MARGIN COMMENTS: FROM LOCALISED TO MOBILE ADSORPTION IN A COSINE CORRUGATION

The lines under comment

V(x, y) = (Vb/2) [2 − cos(2πx/a) − cos(2πy/a)]
A = a² [exp(−u) I₀(u)]², with u = Vb/(2kT)
A → a² for u → 0, and A ≃ a² kT/(πVb) for u → ∞

Here A is the classical configuration area of one adatom in one square cell of side a, k is the Boltzmann constant, and I₀ is the modified Bessel function of order zero.

Comment 1, beside V(x, y): what Vb and the energy zero mean

V is 0 at the minimum (0, 0), Vb at the saddle (a/2, 0) and 2Vb at the maximum (a/2, a/2). Vb is therefore the barrier between neighbouring cells, while each cosine has the amplitude Vb/2. That amplitude, divided by kT, is u.

The configuration area is

A = ∫∫ exp(−V/kT) dx dy over one cell.

Its value depends on the energy zero. With V = 0 at the minimum, the adsorption energy ε that accompanies A must be the depth of the minimum. If the zero were moved to the cell average of V, which is Vb, the same integral would give a² I₀(u)², and ε would have to be measured from that average.

Comment 2, beside "configuration area": how A enters the isotherm

Premises: classical motion along the surface, a rigid substrate, separable motion normal to it, at most one adatom per cell, and no interaction between cells. The two momentum integrals give

(1/h²) ∫∫ exp[−(px² + py²)/(2mkT)] dpx dpy = 2πmkT/h² = 1/Λ².

With qz for the normal motion, the partition function of an occupied cell is

q = (A/Λ²) qz exp(ε/kT).

A cell is empty with weight 1 or occupied with weight λq, where λ = exp(μ/kT) and μ is the chemical potential. The coverage θ therefore obeys

θ/(1 − θ) = λq.

This ratio is proportional to A. For λq → 0 the adatom density is θ/a² = λ qz exp(ε/kT) (A/a²)/Λ². When A → a², the cell size drops out, and the density is that of a two-dimensional ideal gas.

Comment 3, beside the limit for large u: a WRONG attempt

The area reached in this comment is false. The faulty line is named in comment 5.

Model system: an adatom with the mass of a copper atom, 63.546 amu, on a square metal surface at 600 K. The cell side is assumed to be a = 0.25 nm and the barrier Vb = 0.06 eV. All results below belong to this model. Here kT = 51.7 meV and Vb/kT = 1.16.

Wrong step 1: "Vb exceeds kT, so the adatom stays near the minimum, and V may be replaced by its second-order expansion":

V ≈ π²Vb (x² + y²)/a².

Wrong step 2: "The Gaussian is narrow, so the integration may run over the whole plane":

A = [∫ exp(−π²Vb x²/(a²kT)) dx]² = a² kT/(πVb).

Wrong result: A/a² = 0.274, or A = 0.0171 nm².

Comment 4, beside the wrong result: the symptom

A lower bound exposes the number before the cosine integral is done. The exponential function is convex, so Jensen's inequality for the uniform average over the cell gives

A/a² = ⟨exp(−V/kT)⟩ ≥ exp(−⟨V⟩/kT) = exp(−Vb/kT).

The last step uses ⟨V⟩ = Vb, since both cosines average to zero. In the model the bound is 0.313. The attempt found 0.274, which lies below it, so the attempt is refuted.

The harmonic area breaks the bound when 1/(πw) < exp(−w), with w = Vb/kT, that is, when πw exp(−w) > 1. The left side rises up to w = 1, where it equals π/e > 1, and falls afterwards. The violation therefore covers one interval, from w = 0.554 to w = 1.64.

Passing this test does not certify the harmonic area. At Vb = 2kT it passes, yet the table in comment 9 shows a shortfall of 26.6 % there.

Comment 5, beside wrong step 1: the faulty line

The faulty line is "Vb exceeds kT, so V may be replaced by its second-order expansion". The inequality Vb > kT does not confine the adatom to the region where the parabola follows the cosine. At the saddle the parabola gives π²Vb/4 in place of Vb. The Boltzmann factor there is 0.313, but the parabola makes it 0.0571.

Wrong step 2 adds a second error of opposite sign. Since 1 − cos φ ≤ φ²/2, the parabola lowers the integrand inside the cell. The extension to the whole plane adds tails that belong to no part of this cell. The two effects separate as follows:

parabola, whole plane: A/a² = 0.274
parabola, one cell: A/a² = 0.265
cosine, one cell: A/a² = 0.370

Cutting off the tails alone moves the result further from the cosine value. The mend has to restore the cosine.

Comment 6, beside I₀(u): the mended derivation

The potential is a sum of an x part and a y part, so A is the square of a one-dimensional integral J. With φ = 2πx/a,

J = ∫ exp{−(Vb/2kT)[1 − cos(2πx/a)]} dx, from −a/2 to a/2
= (a/2π) exp(−u) ∫ exp(u cos φ) dφ, from −π to π.

To evaluate the last integral, expand the exponential in powers of u cos φ. Odd powers average to zero over a period. Even powers have the average

⟨cos²ʲ φ⟩ = (2j)!/[4ʲ (j!)²].

The factor (2j)! cancels the one in the exponential series, which leaves

(1/2π) ∫ exp(u cos φ) dφ = Σ (u²/4)ʲ/(j!)² = I₀(u), with j = 0, 1, 2, …

Hence J = a exp(−u) I₀(u), and

A = J² = a² [exp(−u) I₀(u)]².

In the model u = 0.580, A/a² = 0.370 and A = 0.0231 nm². This value satisfies the bound of comment 4.

Comment 7, beside the two limits: their first corrections

Small u. From exp(−u) = 1 − u + u²/2 − … and I₀(u) = 1 + u²/4 + …,

A/a² = 1 − 2u + 5u²/2 − … = 1 − Vb/kT + (5/8)(Vb/kT)² − …

The linear term is −⟨V⟩/kT for the uniform average.

Large u. Near φ = 0,

−u(1 − cos φ) = −uφ²/2 + uφ⁴/24 − …

The Gaussian factor has variance 1/u, so ⟨φ⁴⟩ = 3/u². The quartic term multiplies J by 1 + 1/(8u), up to terms of order 1/u². Squaring gives

A = [a² kT/(πVb)] [1 + kT/(2Vb) + …].

The harmonic limit thus requires kT/(2Vb) ≪ 1. In the model this first correction is 0.431, more than a quarter of the leading term. The condition in the wrong attempt, Vb > kT, does not make it small.

Comment 8, beside "localised" and "mobile": one integral, two familiar forms

The curvature of V at the minimum is 2π²Vb/a² in each direction. The harmonic frequency is therefore

ν = (1/a) √[Vb/(2m)].

Inserting ν and Λ gives

[a² kT/(πVb)]/Λ² = 2ma²(kT)²/(h²Vb) = (kT/hν)².

The localised factor (kT/hν)² and the mobile factor a²/Λ² are thus the two limits of A/Λ². Multiplying the localised factor by a separate configuration area would count the same motion twice.

The mean potential energy follows the crossover as well. From ⟨V⟩ = kT² d(ln A)/dT, with dI₀/du = I₁ and du/dT = −u/T,

⟨V⟩ = Vb [1 − I₁(u)/I₀(u)].

It tends to kT for large u, as two quadratic coordinates require, and to Vb for small u. In the model it is 43.3 meV, whereas the harmonic form would give kT = 51.7 meV.

The classical premise can be checked within the harmonic model. With hν = 3.53 meV and s = hν/kT, the sum over oscillator levels, measured from the bottom of the well, is 1/[2 sinh(s/2)] per direction; the classical value is 1/s. For both directions together, the quantum sum lowers the harmonic partition function by 0.039 %.

Comment 9, beside the mended result: the size of the error

At 600 K the harmonic area is too small by 25.8 %. This percentage depends on Vb/kT alone, because a² cancels in the ratio.

The free energy of an adatom in its cell is −kT ln q. The harmonic form places it too high by

kT ln(A/Aharm) = 15.4 meV.

If μ and the coverage are held fixed and ε is fitted, the harmonic form returns an ε that is too large by the same amount.

For the isotherm, take a coverage of 0.2 from the cosine area. With μ, ε and qz unchanged, the harmonic area multiplies θ/(1 − θ) by 0.742 and yields a coverage of 0.157.

The same comparison at other barriers:

Vb/kT | A/a², cosine | A/a², harmonic | shortfall
1 | 0.416 | 0.318 | 23.5 %
2 | 0.217 | 0.159 | 26.6 %
4 | 0.0952 | 0.0796 | 16.4 %
8 | 0.0428 | 0.0398 | 7.14 %
16 | 0.0206 | 0.0199 | 3.30 %

Among these rows the shortfall is greatest at Vb = 2kT. It equals 5 % at Vb = 10.9 kT.

Towards small barriers the two areas coincide at Vb = 0.516 kT. This is a crossing of two curves, not a recovery of the harmonic limit: for Vb < kT/π the harmonic area exceeds a², although V ≥ 0 requires A ≤ a². The cosine area stays within that limit and reaches a² as Vb/kT → 0.

Vb/kT is varied in the plot of A/a², which depends on no other parameter. The cosine area leaves the mobile limit A = a² as the barrier grows and approaches the harmonic line from above at large Vb/kT. At the model's value, Vb/kT = 1.16, it follows neither limit.

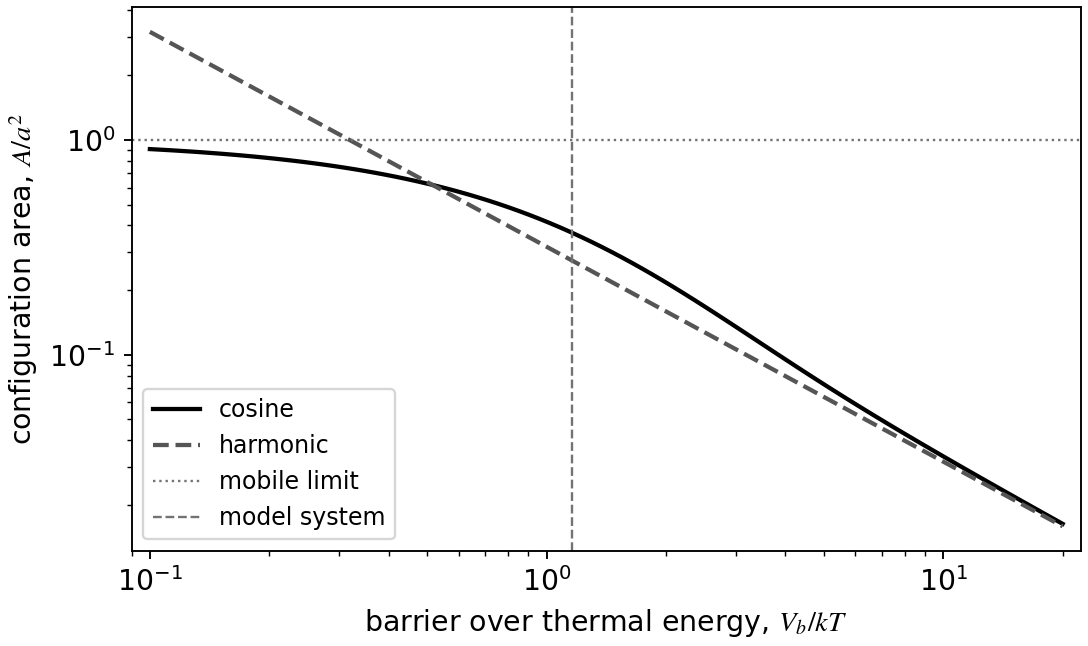

